# Critical grain width for grooving through a germanide film

## 1. Film, symbols and result

The film is a model of the kind NiGe on Ge(001). It is two-dimensional: every quantity is the same along $y$, and energies and forces are counted per unit length along $y$.

- The film is a row of equal grains of width $L$, separated by vertical grain boundaries at $x=\pm L/2,\ \pm 3L/2,\dots$
- The mean thickness $h$ is the cross-sectional area of one grain divided by $L$.
- The free surface has energy $\gamma_s$ per area, the film–substrate interface $\gamma_i$, the grain boundary $\gamma_{gb}$. All three are isotropic constants. The index $j$ stands for $s$ or $i$.
- Each face has a groove where it meets a boundary. The tip of the groove is its root. The length of boundary between the upper and the lower root is $d$.
- $u_s(x)$ is the height of the surface above the level of its roots. $u_i(x)$ is the depth of the interface below the level of its roots. Both vanish at $x=\pm L/2$, and both are positive where the grain bulges outward.
- $\theta_j$ is the angle between face $j$ and the horizontal at a root, in radians, with $0<\theta_j<\pi/2$.

The film breaks at its boundaries when the two roots meet, $d=0$.

**Result.** For $\gamma_{gb}<2\gamma_s$ and $\gamma_{gb}<2\gamma_i$ the film breaks when

$$\frac hL\le \Phi,\qquad \Phi=f(\theta_s)+f(\theta_i),$$

$$f(\theta)=\frac{\theta-\sin\theta\cos\theta}{4\sin^2\theta},\qquad \sin\theta_j=\frac{\gamma_{gb}}{2\gamma_j}.$$

$\Phi$ depends on energy ratios and not on $L$, so the critical grain width is

$$L_c=\frac{h}{\Phi},$$

and grains with $L\ge L_c$ break the film.

**Area balance.** Both routes use one piece of bookkeeping. The thickness at $x$ is $d+u_s(x)+u_i(x)$. Its mean over a grain is $h$:

$$h=d+\langle u_s\rangle+\langle u_i\rangle,\qquad \langle u\rangle=\frac1L\int_{-L/2}^{L/2}u\,dx. \tag{1}$$

The area of the substrate is conserved as well. This fixes the height of the mean interface level. It adds no condition on $d$, $u_s$ or $u_i$, because a vertical shift of the whole film changes none of them.

## 2. Route A: balance of forces and geometry

**Step 1: angle at the root.** At an upper root the boundary pulls down with force $\gamma_{gb}$. The two surfaces leave the root at angle $\theta_s$ above the horizontal, and each pulls up with $\gamma_s\sin\theta_s$. Their horizontal pulls cancel by symmetry. Balance gives

$$2\gamma_s\sin\theta_s=\gamma_{gb}.$$

At a lower root the picture is turned upside down, with $\gamma_i$ in place of $\gamma_s$. Hence

$$\sin\theta_j=\frac{\gamma_{gb}}{2\gamma_j}. \tag{2}$$

**Step 2: shape of a face.** A face at rest has a uniform capillary pressure $\gamma_j\kappa_j$, so its curvature $\kappa_j$ is constant. Counted positive for an outward bulge, the curvature is

$$\kappa_j=-\frac{d}{dx}\,\frac{u_j'}{\sqrt{1+u_j'^2}}.$$

The fraction is the sine of the slope angle. It falls from $+\sin\theta_j$ at the left root to $-\sin\theta_j$ at the right root. Integration over the grain gives

$$\kappa_jL=2\sin\theta_j .$$

The face is therefore a circular arc of radius

$$R_j=\frac1{\kappa_j}=\frac{L}{2\sin\theta_j}. \tag{3}$$

**Step 3: the two faces agree.** From (2) and (3),

$$\gamma_s\kappa_s=\gamma_i\kappa_i=\frac{\gamma_{gb}}{L}.$$

The capillary pressure is the same on both faces, so it drives no transfer of film material from one face to the other. The two arcs can be at rest together.

**Step 4: area under an arc.** The arc subtends the angle $2\theta_j$ at its centre. The sector has area $R_j^2\theta_j$. The triangle between the centre and the chord has area $R_j^2\sin\theta_j\cos\theta_j$. The difference is the area between arc and chord:

$$A_j=R_j^2(\theta_j-\sin\theta_j\cos\theta_j)
=L^2\,\frac{\theta_j-\sin\theta_j\cos\theta_j}{4\sin^2\theta_j}=L^2f(\theta_j).$$

The chord joins the two roots, so $A_j=L\langle u_j\rangle$ and

$$\langle u_j\rangle=Lf(\theta_j). \tag{4}$$

**Step 5: boundary length.** Equation (4) in (1) gives

$$d=h-L\,[f(\theta_s)+f(\theta_i)]=h-L\Phi. \tag{5}$$

- For $h/L>\Phi$ the balanced shape has $d>0$ and the film is continuous.
- For $h/L=\Phi$ the balanced roots coincide.
- For $h/L<\Phi$ equation (5) would need a negative boundary length. No continuous film then satisfies both balances.

With the break identified with the loss of the balanced continuous shape, the film breaks for $h/L\le\Phi$. $\square$

## 3. Route B: lowest energy and its derivative

This route starts from the total energy. The root angle, the arc and the area formula are not put in.

**Step 1: energy with the area constraint removed.** One period contains one grain and one boundary:

$$E=\gamma_{gb}\,d+\sum_{j=s,i}\gamma_j\int_{-L/2}^{L/2}\sqrt{1+u_j'^2}\,dx .$$

Equation (1) eliminates $d$:

$$E=\gamma_{gb}h+\sum_j\int_{-L/2}^{L/2}\left[\gamma_j\sqrt{1+u_j'^2}-\frac{\gamma_{gb}}{L}u_j\right]dx .$$

**Step 2: remove $u$ in favour of its slope.** Since $u_j(\pm L/2)=0$, integration by parts gives $\int u_j\,dx=-\int x\,u_j'\,dx$. With $p_j=u_j'$,

$$E=\gamma_{gb}h+\sum_j\int_{-L/2}^{L/2}\left[\gamma_j\sqrt{1+p_j^2}+\frac{\gamma_{gb}x}{L}\,p_j\right]dx. \tag{6}$$

The bracket contains no derivative of $p_j$. It can be minimised at each $x$ separately, provided that the slopes found satisfy $\int p_j\,dx=0$, which is the condition that the two roots of a face lie at one level.

**Step 3: minimum at each point.** Put $w=\gamma_{gb}x/L$. Then $|w|\le\gamma_{gb}/2<\gamma_j$. The second derivative of the bracket with respect to $p_j$ is $\gamma_j(1+p_j^2)^{-3/2}>0$, so a stationary point is the minimum. Stationarity reads

$$\frac{\gamma_jp_j}{\sqrt{1+p_j^2}}=-w
\quad\Rightarrow\quad p_j=-\frac{w}{\sqrt{\gamma_j^2-w^2}}. \tag{7}$$

This slope is odd in $x$, so $\int p_j\,dx=0$ holds. At the minimum $\sqrt{1+p_j^2}=\gamma_j/\sqrt{\gamma_j^2-w^2}$, and the bracket becomes

$$\frac{\gamma_j^2-w^2}{\sqrt{\gamma_j^2-w^2}}=\sqrt{\gamma_j^2-w^2}.$$

Equation (7) also says that the sine of the slope angle is $-\gamma_{gb}x/(\gamma_jL)$. It is linear in $x$, which is an arc of constant curvature. At a root its magnitude is

$$s_j\equiv\sin\theta_j=\frac{\gamma_{gb}}{2\gamma_j}.$$

**Step 4: the least energy.** With $\xi=x/L$,

$$E_{\min}=\gamma_{gb}h+L\sum_j\gamma_jG(s_j),\qquad
G(s)=\int_{-1/2}^{1/2}\sqrt{1-4s^2\xi^2}\,d\xi .$$

The substitution $t=2s\xi$ gives

$$G(s)=\frac1{2s}\int_{-s}^{s}\sqrt{1-t^2}\,dt=\frac12\left[\sqrt{1-s^2}+\frac{\arcsin s}{s}\right].$$

**Step 5: boundary length as a derivative.** In $E$ the boundary energy appears in the single term $\gamma_{gb}d$. At the minimum a small change of shape alters $E$ in second order, so at fixed $h$, $L$, $\gamma_s$ and $\gamma_i$

$$d^*=\frac{\partial E_{\min}}{\partial\gamma_{gb}} ,$$

where the star marks the shape of least energy. Since $\partial s_j/\partial\gamma_{gb}=1/(2\gamma_j)$,

$$d^*=h+\frac L2\sum_jG'(s_j).$$

With $s=\sin\theta$ the derivative of $G$ is

$$G'(s)=\frac12\left[-\frac{\sin\theta}{\cos\theta}+\frac1{\sin\theta\cos\theta}-\frac{\theta}{\sin^2\theta}\right]
=\frac12\left[\frac{\cos\theta}{\sin\theta}-\frac{\theta}{\sin^2\theta}\right]=-2f(\theta).$$

Therefore

$$d^*=h-L\,[f(\theta_s)+f(\theta_i)]=h-L\Phi. \tag{8}$$

**Step 6: why $d^*\le0$ means a break.** Take films whose faces satisfy $u_j\ge0$. If $d^*>0$, the film of least energy is continuous.

Let $d^*\le0$, and let a continuous film have faces $u_j^0$, boundary length $d^0>0$ and energy $E^0$. Move its faces along

$$u_j^\tau=(1-\tau)u_j^0+\tau u_j^*,\qquad 0\le\tau\le1 .$$

1. By (1) the boundary length is linear in $\tau$: $d^\tau=(1-\tau)d^0+\tau d^*$. It reaches zero at $\tau_0=d^0/(d^0-d^*)\le1$.
2. The energy (6) is strictly convex in the slopes, and its minimum along the path lies at $\tau=1$. It therefore falls all the way from $\tau=0$ to $\tau_0$.
3. Up to $\tau_0$ the thickness $d^\tau+u_s^\tau+u_i^\tau$ is nowhere negative, so each state on the way is a possible film.

Every continuous film can thus lower its energy steadily until its roots meet. For $d^*<0$ the starred shape has crossed roots and serves as an end point of the construction alone. By (8), $d^*\le0$ is $h/L\le\Phi$. $\square$

## 4. What each route assumes

**Both routes**

- The section is two-dimensional, the grains are equal, and the boundaries stay vertical and in place.
- The three interfacial energies are isotropic constants. Elastic energy is left out.
- The film area is conserved: no further germanide forms and none is lost.
- $\gamma_{gb}<2\gamma_j$ on both faces, so that $\theta_j<\pi/2$ exists.
- Atoms can move until the faces reach the stated end state. No rate enters, so the result gives no time to failure.

**Route A alone**

- Forces balance at each root.
- Each face has uniform capillary pressure. The circular arc follows from this premise.
- The break is identified with the absence of a balanced continuous shape. Route A does not compare energies and does not show that the balanced shape is a minimum.

**Route B alone**

- The film moves towards lower total energy.
- The competing shapes repeat from grain to grain, have single-valued faces with both roots of a face at one level, and satisfy $u_j\ge0$.
- Force balance and constant curvature are results here, and so is the statement that a film with $h/L\le\Phi$ can run downhill to the break.

| Ingredient | Route A | Route B |
|---|---|---|
| root angle | force balance | minimum at $x=\pm L/2$ |
| circular arc | uniform capillary pressure | minimum at every $x$ |
| mean bulge $Lf$ | sector minus triangle | derivative of $E_{\min}$ |
| break | no balanced shape left | energy falls until $d=0$ |

## 5. Numbers for the model film

The thickness is $h=$ 20 nm. The energy ratios are assumed: $\gamma_{gb}/\gamma_s=$ 0.4 and $\gamma_{gb}/\gamma_i=$ 0.8. The widths below are therefore those of the model and not measured properties of NiGe.

| Quantity | Surface | Interface |
|---|---|---|
| $\sin\theta_j$ | 0.200 | 0.400 |
| $\theta_j$ in degrees | 11.5 | 23.6 |
| $f(\theta_j)$ | 0.0337 | 0.0702 |
| root to mean face level at $L_c$, in nm | 6.49 | 13.5 |

The sum is $\Phi=$ 0.104, and

$$L_c=\frac h\Phi=192\ \text{nm}.$$

The two distances in the last row add up to $h$, as (1) requires at $d=0$. The interface groove supplies the larger part, a fraction 0.675 of the thickness.

**Boundary left at equilibrium.** Equation (5) for four grain widths:

| $L$ in nm | $h-L\Phi$ in nm | Film |
|---|---|---|
| 100 | 9.61 | continuous |
| 150 | 4.41 | continuous |
| 180 | 1.30 | continuous |
| 200 | −0.783 | broken |

**Thickness at the grain centre.** The height of an arc above its chord is $R_j(1-\cos\theta_j)=\tfrac L2\tan(\theta_j/2)$. At $L_c$ the centre of a grain is

$$\frac{L_c}{2}\left[\tan\frac{\theta_s}2+\tan\frac{\theta_i}2\right]=29.8\ \text{nm}$$

thick while its edges have zero thickness.

**Flat interface.** For $\gamma_i\to\infty$ at fixed $\gamma_{gb}$ and $\gamma_s$, $\theta_i\to0$ and $f(\theta_i)\to0$. The critical width becomes $h/f(\theta_s)=$ 593 nm. Leaving out the interface groove would thus overstate $L_c$ of the model film by a factor of 3.08.

**A bound without trigonometry.** Differentiating $G$ under the integral and using $f=-G'/2$ gives

$$f(\theta)=2s\int_{-1/2}^{1/2}\frac{\xi^2\,d\xi}{\sqrt{1-4s^2\xi^2}},\qquad s=\sin\theta .$$

Two consequences follow.

1. The integrand and the prefactor grow with $s$, so $f$ grows with $s$. A larger $\gamma_{gb}$ lowers $L_c$. A larger $\gamma_s$ or $\gamma_i$ raises it.
2. The square root is at most 1, so $f\ge2s\cdot\tfrac1{12}=s/6$, with equality at $s=0$ alone. With $s_j=\gamma_{gb}/(2\gamma_j)$,

$$L_c<\frac{12\,h}{\gamma_{gb}/\gamma_s+\gamma_{gb}/\gamma_i}.$$

For the model film the bound is 200 nm, a factor of 1.039 above $L_c$.

The plot below shows $L_c$ and its upper bound against $\gamma_{gb}/\gamma_i$, with $h=$ 20 nm and $\gamma_{gb}/\gamma_s=$ 0.4 held fixed. Grains with widths on or above the curve of $L_c$ break the film, and those below it leave it continuous. The bound lies close to $L_c$ at small $\gamma_{gb}/\gamma_i$ and becomes a poor estimate as the ratio approaches 2.

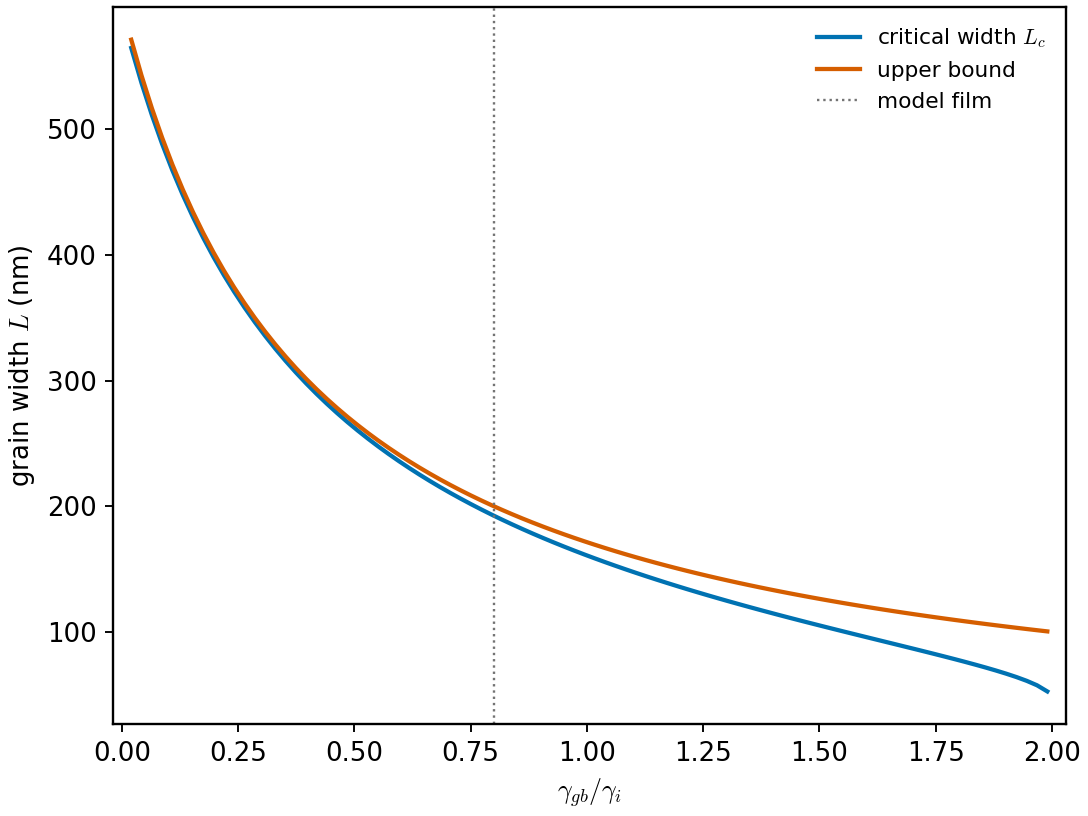

**Inverse use.** For a prescribed grain width the film must be thicker than $L\Phi$. With the same assumed ratios, grains 300 nm wide need a mean thickness above 31.2 nm.